# How far are the best bonding hybrids from orthogonal?

Dear colleague,

Take an atom in a tetrahedral semiconductor and give each of its bonds the $sp$ hybrid that overlaps most with the neighbour. Two such hybrids on the same atom generally overlap each other. How does this hybridisation defect respond when the $ns$ orbital contracts, the bonds stretch, or a bond angle opens?

**The result to use**

Let $s$ and the three $p$ orbitals be real and orthonormal. The neighbour's σ orbital has overlaps $S_s>0$ with $s$ and $S_p>0$ with the $p$ orbital whose positive lobe points at it. The hybrid $h=(s+\lambda p)/\sqrt{1+\lambda^2}$ has overlap

$$\frac{S_s+\lambda S_p}{\sqrt{1+\lambda^2}}\le\sqrt{S_s^2+S_p^2}$$

by the Cauchy–Schwarz inequality, with equality at $\lambda=S_p/S_s$. For two equivalent neighbours at bond angle $\theta$, the two $p$ orbitals overlap by $\cos\theta$, so the hybrids overlap by

$$D=\frac{1+\lambda^2\cos\theta}{1+\lambda^2},\qquad \frac{\partial D}{\partial\lambda^2}=-\frac{1-\cos\theta}{(1+\lambda^2)^2}<0 .$$

For $\theta>90^\circ$, $D$ vanishes at $\lambda^2=-1/\cos\theta$. At the tetrahedral angle, $\cos\theta=-1/3$, this means $\lambda^2=3$. I call $D$ the signed defect and $|D|$ its size.

**The model and the changes**

Let the $p$ orbital and the neighbour's σ orbital be Gaussians with the same exponent $\alpha$, the latter spherical and centred on the neighbour. The $s$ orbital is a Gaussian with exponent $k\alpha$, so $k>1$ means a contracted $ns$. I assume $\alpha$ = 0.35 Å⁻² and two model crystals, A with an assumed bond length $R$ = 2.4 Å and B with an assumed 3.2 Å. Both start at $k=1$ and the tetrahedral angle. The changes, each made alone, are:

1. In A, $ns$ contracts to $k$ = 1.2.
2. In A, all bonds stretch by a factor 1.05.
3. In A, one bond angle opens by 5° at fixed bond lengths.
4. In B, $ns$ contracts as in change 1.

**First, by reasoning**

With $x=\alpha R^2$, the Gaussian integrals give

$$S_s=\left(\frac{2\sqrt k}{1+k}\right)^{3/2}e^{-kx/(1+k)},\qquad S_p=\sqrt{x}\,e^{-x/2},$$

$$\lambda^2=x\left(\frac{1+k}{2\sqrt k}\right)^{3}\exp\!\left(x\,\frac{k-1}{k+1}\right).$$

For $k\ge1$, both factors that contain $k$ rise with $k$. Contraction therefore raises $\lambda^2$ and lowers $D$. At $k=1$ we have $\lambda^2=\alpha R^2$, so stretching also lowers $D$. Opening the angle leaves $\lambda$ alone but makes $\cos\theta$ more negative, which lowers $D$ again.

All four changes in $D$ are thus negative. What happens to the size depends on the starting point. Crystal A starts at $\lambda^2$ = 2.02, below 3, where $D>0$: a fall brings the hybrids closer to orthogonality until $D$ reaches zero. Crystal B starts at $\lambda^2$ = 3.58, above 3, where $D<0$: the same contraction makes the defect larger.

**Then, by calculation**

Differentiating at $k=1$ and the tetrahedral angle gives the first-order responses

$$\frac{\partial D}{\partial k}=-\frac23\left(\frac{x}{1+x}\right)^2,\quad R\frac{\partial D}{\partial R}=-\frac{8x}{3(1+x)^2},\quad \frac{\partial D}{\partial\theta}=-\frac{x\sin\theta}{1+x},$$

with $\theta$ in radians. The table sets these estimates beside the change from the full formula.

| Change | $\lambda^2$ after | $D$ before | $\Delta D$, first order | $\Delta D$, full | $D$ after |
|---|---|---|---|---|---|
| 1. A, $ns$ contracts | 2.45 | 0.109 | −0.0596 | −0.0558 | 0.0529 |
| 2. A, bonds stretch | 2.22 | 0.109 | −0.0296 | −0.0283 | 0.0804 |
| 3. A, angle opens | 2.02 | 0.109 | −0.0550 | −0.0541 | 0.0547 |
| 4. B, $ns$ contracts | 5.03 | −0.0425 | −0.0815 | −0.0696 | −0.112 |

The signs are as predicted: $|D|$ shrinks in the first three cases and grows in the fourth.

The slopes also tell you which change is more effective. For equal small fractional changes of $R$ and $k$, stretching moves $D$ by $4/x$ times as much as contraction, a factor of 1.98 in crystal A. Change 1 still exceeds change 2 in the table because its fractional step is larger.

Contraction can even remove the defect in A. Setting $\lambda^2=3$ in the Gaussian formula gives $k$ = 1.42. Contract $ns$ beyond that value and $D$ turns negative, after which its size grows. So the answer to "does a tighter $ns$ spoil the orthogonality?" depends on the side of $\lambda^2=3$ from which you start. These numbers belong to the two model crystals; the criterion $\lambda^2=-1/\cos\theta$ needs no Gaussian assumption.

As $ns$ contracts, the defect of crystal A falls through zero at $k$ = 1.42, while that of crystal B starts below zero and only moves further away from it. The curves show the signed defect $D$ from the full formula against $k$, at the tetrahedral angle and with $\alpha$ = 0.35 Å⁻², for bond lengths fixed at 2.4 Å in A and 3.2 Å in B.

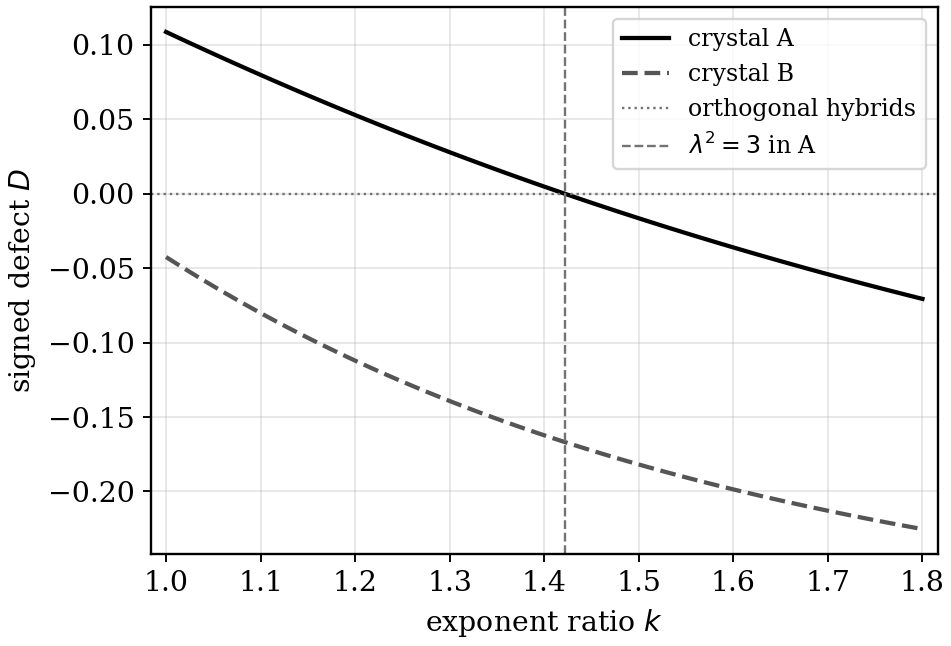

